# Density limit of the sheet conductance of an AlGaN/GaN channel

## Question

The channel of a model AlGaN/GaN power transistor is a two-dimensional electron gas of uniform sheet density $n$. With $e>0$ the elementary charge and $\mu$ the low-field drift mobility, its sheet conductance is $\sigma=en\mu$ and its sheet resistance is $R=1/\sigma$, stated in ohms (per square). The current is linear in the field along the channel, and the temperature $T$ is uniform. Two scattering rates add, so that

$$\frac{1}{\mu}=\frac{1}{\mu_0}+Cn^2, \tag{1}$$

with $\mu_0$ and $C$ positive and independent of $n$. The first term represents lattice scattering and follows $\mu_0\propto T^{-\gamma}$ at all temperatures considered, with an assumed exponent $\gamma$ = 1.5. The second represents interface roughness: $C$ is taken to be independent of $T$ and proportional to $\Delta^2$, where $\Delta$ is the root-mean-square height of the roughness.

The reference state has $T_0$ = 425 K, $\mu_0$ = 900 cm²/(V s) and an assumed coefficient $C$ = 5 × 10⁻³⁰ V s cm². Two samples share these values: A has the density $n_A$ = 10¹³ cm⁻² and B has $n_B$ = 2 × 10¹³ cm⁻². All numerical results are those of this model.

**(a)** Find the density at which the sheet conductance is greatest, the mobility there and the minimum sheet resistance. Place A and B relative to this optimum.

**(b)** Derive a rule for the response of $R$ to changes of $n$, $\mu_0$ and $C$.

In (c) to (h), start from the reference state. Predict the effect by reasoning, then calculate it.

**(c)** The density is multiplied by 1.2 in A, in B and in a sample at the optimum. The density of A is also doubled and tripled.

**(d)** The temperature is changed to 300 K or to 500 K at fixed density.

**(e)** The roughness height is halved.

**(f)** The same electrons are shared equally between two parallel channels.

**(g)** In a gated sample the barrier thickness is doubled, or a gate voltage of −1 V is applied.

**(h)** The channel is heated to 500 K, and the roughness is changed so as to cancel the effect on the resistance.

## Solution

### (a) The optimum

Inserting Eq. (1) into $R=1/(en\mu)$ splits the resistance into a lattice term and an interface term:

$$R=R_L+R_I,\qquad R_L=\frac{1}{e\mu_0 n},\qquad R_I=\frac{Cn}{e}. \tag{2}$$

The lattice term falls with density because more carriers share the current. The interface term rises because its scattering rate grows as $n^2$, while the number of carriers grows as $n$. The derivatives are

$$\frac{dR}{dn}=\frac{C}{e}-\frac{1}{e\mu_0n^2},\qquad \frac{d^2R}{dn^2}=\frac{2}{e\mu_0n^3}>0.$$

The first derivative has a single zero for $n>0$, and the positive second derivative makes it the global minimum of $R$ and hence the maximum of $\sigma$. At this point $Cn^2=1/\mu_0$, so the two scattering rates are equal and $R_L=R_I$. Therefore

$$n_*=\frac{1}{\sqrt{C\mu_0}},\qquad \mu(n_*)=\frac{\mu_0}{2},\qquad R_{\min}=\frac{2}{e}\sqrt{\frac{C}{\mu_0}}. \tag{3}$$

In the reference state $n_*$ = 1.49 × 10¹³ cm⁻², the mobility there is 450 cm²/(V s), and $R_{\min}$ = 930 Ω. No choice of density gives a lower resistance at these values of $\mu_0$ and $C$.

With the reduced density $x=n/n_*$, Eqs. (1) and (2) become

$$\mu=\frac{\mu_0}{1+x^2},\qquad R=\frac{R_{\min}}{2}\left(x+\frac1x\right). \tag{4}$$

The share of the interface term in the resistance is

$$w=\frac{R_I}{R}=\frac{x^2}{1+x^2}. \tag{5}$$

It lies between 0 and 1 and passes through 1/2 at the optimum.

| Sample | $x$ | $w$ | $\mu$ in cm²/(V s) | $R$ in Ω |
|---|---|---|---|---|
| A | 0.671 | 0.310 | 621 | 1006 |
| B | 1.34 | 0.643 | 321 | 971 |

Sample A lies below the optimum, where the lattice term is the larger. Sample B lies above it, where the interface term is the larger.

The density $n$ is varied in the figure, which shows $R$ and its two terms from Eq. (2) on logarithmic axes, with $\mu_0$ = 900 cm²/(V s) and $C$ = 5 × 10⁻³⁰ V s cm² held fixed. The resistance approaches the falling lattice term at low density and the rising interface term at high density, and it reaches $R_{\min}$ = 930 Ω at the density $n_*$ where the two terms cross. The minimum is broad: A and B, on opposite sides of it, exceed $R_{\min}$ by only 8.1 % and 4.3 %.

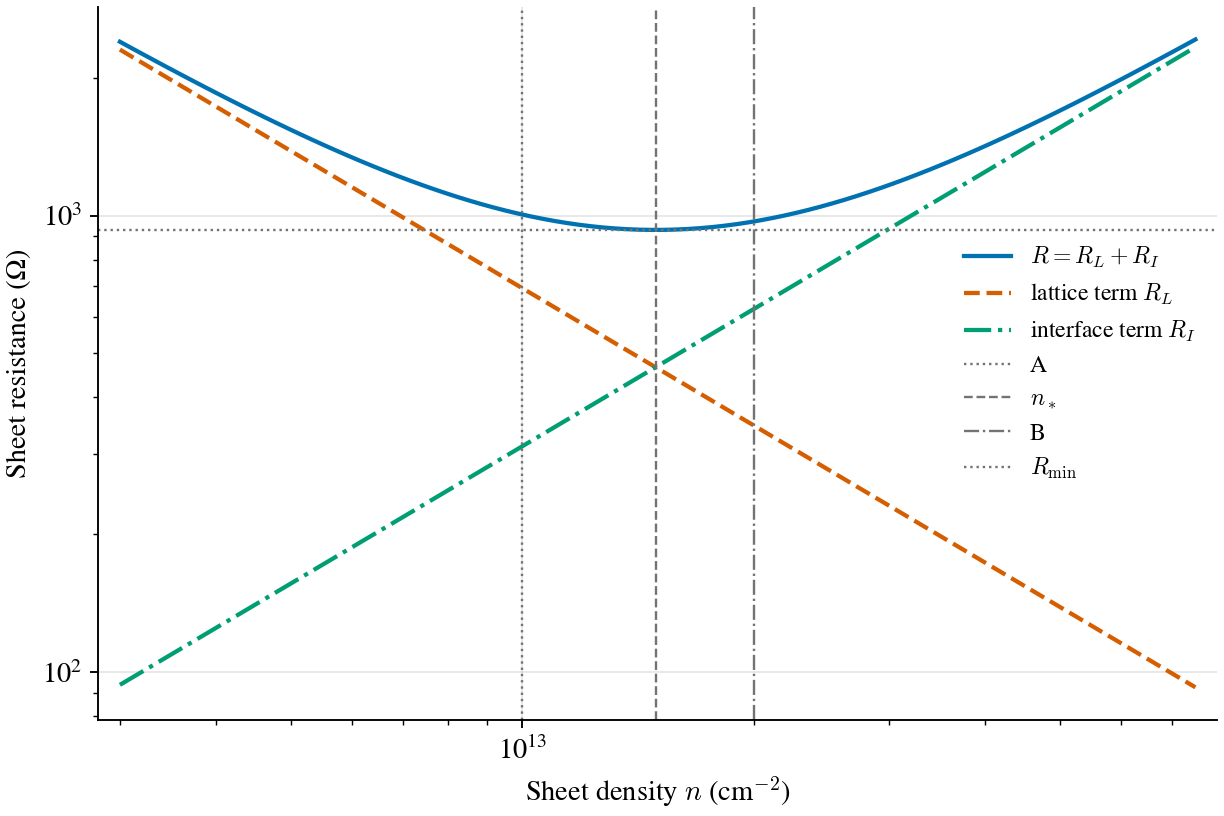

### (b) The response rule

Let $n$, $\mu_0$ and $C$ be multiplied by positive factors $a$, $b$ and $c$, and let a prime mark the changed state. By Eq. (2), $R_L$ is multiplied by $1/(ab)$ and $R_I$ by $ac$. With $w$ taken in the initial state,

$$\frac{R'}{R}=\frac{1-w}{ab}+w\,ac. \tag{6}$$

By Eq. (3), the optimum moves according to

$$\frac{n_*'}{n_*}=\frac{1}{\sqrt{bc}},\qquad \frac{R_{\min}'}{R_{\min}}=\sqrt{\frac{c}{b}}. \tag{7}$$

Differentiating Eq. (6) at $a=b=c=1$ gives the response to small changes:

$$d\ln R=(2w-1)\,d\ln n-(1-w)\,d\ln\mu_0+w\,d\ln C.$$

The coefficient of $d\ln\mu_0$ is negative and that of $d\ln C$ is positive at every density, whereas the coefficient of $d\ln n$ changes sign at the optimum. Integrating with $w$ held at its initial value gives an estimate of $R'/R$:

$$E=a^{2w-1}\,b^{\,w-1}\,c^{\,w}. \tag{8}$$

Equation (6) is the arithmetic mean of $1/(ab)$ and $ac$ with weights $1-w$ and $w$, and Eq. (8) is their geometric mean with the same weights. The inequality between these means gives $E\le R'/R$. A predicted rise of resistance is therefore certain and is at least as large as estimated. A predicted fall is at most as large as estimated, and its sign has to be checked with Eq. (6).

### (c) Change of density

**Reasoning.** The exponent $2w-1$ is −0.379 for A and 0.286 for B. Added electrons should thus lower the resistance of A and raise that of B. Both exponents are smaller than 1 in magnitude, so the initial response is weaker than in proportion to the density. At the optimum the exponent vanishes, and the resistance rises in second order for a step in either direction. Since $b=c=1$, neither $n_*$ nor $R_{\min}$ moves.

**Calculation.** Equations (5) and (6) give

$$\frac{R'}{R}-1=\frac{(a-1)(ax^2-1)}{a(1+x^2)}. \tag{9}$$

| Initial state | $a$ | Estimate $E$ | $R'/R$ |
|---|---|---|---|
| A | 1.2 | 0.933 | 0.947 |
| B | 1.2 | 1.053 | 1.069 |
| optimum | 1.2 | 1 | 1.017 |
| A | 2 | 0.769 | 0.966 |
| A | 3 | 0.659 | 1.161 |

The first three rows confirm the predicted signs. At the optimum Eq. (9) reduces to $(a-1)^2/(2a)$, a rise of 1.7 %.

For $a>1$, Eq. (9) is negative if and only if $a<1/x^2$. The reason is the symmetry of Eq. (4) under $x\to1/x$: the densities $n$ and $n_*^2/n$ give the same resistance. For A the limiting factor is 2.22. Doubling, which turns A into B, crosses the optimum but stays within this limit and lowers $R$ by 3.4 %. Tripling exceeds the limit and raises $R$, so that the estimate has the wrong sign for this step.

### (d) Change of temperature

**Reasoning.** Heating lowers $\mu_0$, which raises $R_L$ and leaves $R_I$ unchanged. The two terms then become equal at a higher density and at a higher common value. Both $n_*$ and $R_{\min}$ therefore rise on heating and fall on cooling. At fixed density,

$$\frac{d\ln R}{d\ln T}=\gamma(1-w),$$

which is 1.03 for A and 0.536 for B. Sample A should respond more strongly, because the temperature acts on the larger part of its resistance.

**Calculation.** Here $a=c=1$ and $b=(T/T_0)^{-\gamma}$. By Eq. (7), $n_*$ and $R_{\min}$ are both multiplied by $(T/T_0)^{\gamma/2}$, and Eq. (6) gives $R'/R=(1-w)/b+w$.

| Quantity | 300 K | 500 K |
|---|---|---|
| $b$ | 1.69 | 0.784 |
| $n_*'$ in cm⁻² | 1.15 × 10¹³ | 1.68 × 10¹³ |
| $R_{\min}'$ in Ω | 717 | 1051 |
| A: estimate $E$ | 0.697 | 1.183 |
| A: $R'/R$ | 0.719 | 1.190 |
| B: estimate $E$ | 0.830 | 1.091 |
| B: $R'/R$ | 0.855 | 1.099 |

The relative change is larger for A in both directions, as predicted. This unequal response can reverse the order of the samples. From Eq. (2),

$$R_A-R_B=\frac{n_B-n_A}{e}\left(\frac{1}{\mu_0n_An_B}-C\right),$$

which vanishes when $n_*^2=n_An_B$. Since $n_*^2\propto T^\gamma$, the resistances are equal at

$$T_\times=T_0\,(x_Ax_B)^{1/\gamma},$$

with $x_A$ and $x_B$ taken in the reference state. This gives $T_\times$ = 396 K. Above it the denser sample B conducts better, and below it A does. At 300 K the resistances are 723 Ω for A and 830 Ω for B.

### (e) Halving the roughness

**Reasoning.** A smoother interface lowers $R_I$ and leaves $R_L$ unchanged, so the resistance falls at every density. The fall should be larger in B, which has the larger $w$. The two terms now become equal at a higher density and a lower common value, so $n_*$ rises and $R_{\min}$ falls. The mobility at the optimum stays at $\mu_0/2$, which does not contain $C$.

**Calculation.** Halving $\Delta$ gives $c=1/4$, with $a=b=1$. By Eq. (7) the optimum density doubles to 2.98 × 10¹³ cm⁻², and the minimum resistance halves to 465 Ω. At fixed density Eq. (6) gives

$$\frac{R'}{R}=1-\frac{3w}{4}.$$

The ratio is 0.767 for A and 0.518 for B, against the estimates 0.650 and 0.410. Further smoothing cannot bring the ratio below $1-w$, its limit for $c\to0$, which is 0.690 for A and 0.357 for B.

The reduced density of B falls to 0.671, so B now lies below the optimum and a small addition of electrons lowers its resistance. Because $n_B=2n_A$, this reduced density equals the initial one of A. Equation (4) then requires the new resistance of B to be half the initial resistance of A, and both routes give 503 Ω.

### (f) Two channels

Take $N$ parallel channels, each with the reference values of $\mu_0$ and $C$ and each obeying Eq. (1) with its own density $n/N$. Here $n$ denotes the total sheet density.

**Reasoning.** The total number of carriers and the lattice scattering rate are unchanged, while the interface scattering rate in each channel falls. The mobility rises and the resistance falls, again by more in B than in A.

**Calculation.** The conductances add:

$$\sigma_N=N\,\frac{e\,n/N}{1/\mu_0+C(n/N)^2}=\frac{en}{1/\mu_0+(C/N^2)\,n^2}.$$

This is the conductance of a single channel with $c=1/N^2$. By Eq. (7) the optimum total density is $Nn_*$ and the minimum resistance is $R_{\min}/N$. For $N=2$ the factor is $c=1/4$, so the results of (e) carry over: the electrons of A give 772 Ω and those of B give 503 Ω. Both values lie below the single-channel minimum of 930 Ω. The density limit of Eq. (3) thus applies to each channel separately.

### (g) Barrier thickness and gate voltage

The density is now fixed by a plate-capacitor model. A fixed positive polarisation charge $eN_p$ per unit area and the electron sheet both lie at the AlGaN/GaN interface, and the field in the GaN beneath them is zero. The barrier has thickness $d$, relative permittivity $\varepsilon_b$ and no space charge. The electrostatic potential falls across it, from the interface to the gate, by $\phi-V$, where $V$ is the gate voltage relative to the channel and $\phi$ is a constant. The parameters $\mu_0$ and $C$ are taken to be independent of $d$ and $V$. With $\varepsilon_0$ the vacuum permittivity, Gauss's law gives, as long as $n>0$,

$$n=N_p-\frac{\varepsilon_b\varepsilon_0(\phi-V)}{ed}. \tag{10}$$

The assumed values are $N_p$ = 1.6 × 10¹³ cm⁻², $\varepsilon_b$ = 10, $\phi$ = 1 V and $d$ = 10 nm. At $V=0$ they give $n$ = 1.05 × 10¹³ cm⁻², $x$ = 0.703, $w$ = 0.330 and $R$ = 989 Ω.

**Reasoning.** Both changes act through $n$ and leave $n_*$ and $R_{\min}$ in place. A thicker barrier reduces the deficit $N_p-n$ and adds electrons. The sample starts below the optimum, so its resistance should fall, though by no more than the 5.9 % that separates it from $R_{\min}$. A negative gate voltage removes electrons, moves the sample away from the optimum and raises its resistance.

**Calculation.** Equation (10) supplies $a=n'/n$ for Eqs. (6) and (8).

| Change | $a$ | Estimate $E$ | $R'/R$ |
|---|---|---|---|
| $d$ doubled | 1.264 | 0.924 | 0.947 |
| $V$ = −1 V | 0.472 | 1.290 | 1.573 |

Both signs agree with the prediction. Setting $n=n_*$ in Eq. (10) gives the optimum thickness at $V=0$ and the optimum voltage at fixed $d$:

$$d_*=\frac{\varepsilon_b\varepsilon_0\phi}{e(N_p-n_*)},\qquad V_*=\phi-\frac{ed\,(N_p-n_*)}{\varepsilon_b\varepsilon_0}.$$

Their values are 50.6 nm and 0.802 V. A positive, finite $d_*$ requires $N_p>n_*$. At 500 K the optimum density found in (d) exceeds $N_p$, so at that temperature and $V=0$ every increase of thickness lowers the resistance.

The response of the conductance to the gate follows from $\sigma=en\mu_0/(1+x^2)$ and $dn/dV=\varepsilon_b\varepsilon_0/(ed)$:

$$\frac{d\sigma}{dV}=\frac{\varepsilon_b\varepsilon_0}{d}\,\mu_0\,\frac{1-x^2}{(1+x^2)^2}.$$

It is positive below $V_*$ and negative above it. Beyond $V_*$, raising the gate voltage therefore adds electrons and yet reduces the current at a fixed small drain voltage.

### (h) Cancelling the effect of heating

**Reasoning.** Heating raises $R_L$, so $R_I$ has to fall and the interface has to be smoother. Sample A gains more lattice resistance than B and has less interface resistance to give up, so it should need the larger reduction of $\Delta$.

**Calculation.** At 500 K, $b$ = 0.784. If the density is readjusted to the optimum, Eq. (7) keeps $R_{\min}$ unchanged for $c=b$. This requires $\Delta'/\Delta=\sqrt b$ = 0.885, and the optimum density rises to $n_*/b$ = 1.90 × 10¹³ cm⁻².

If the density is held fixed, setting $R'/R=1$ and $a=1$ in Eq. (6) gives

$$c=1-\frac{1/b-1}{x^2},\qquad \frac{\Delta'}{\Delta}=\sqrt c.$$

The roughness has to be multiplied by 0.622 in A and by 0.920 in B, in the predicted order. A solution with $c>0$ exists if and only if $1/b<1+x^2$, that is, for

$$T<T_0\,(1+x^2)^{1/\gamma}.$$

This bound is 544 K for A and 844 K for B. At the bound the lattice term alone equals the whole initial resistance, so above it no reduction of roughness restores that resistance at the given density.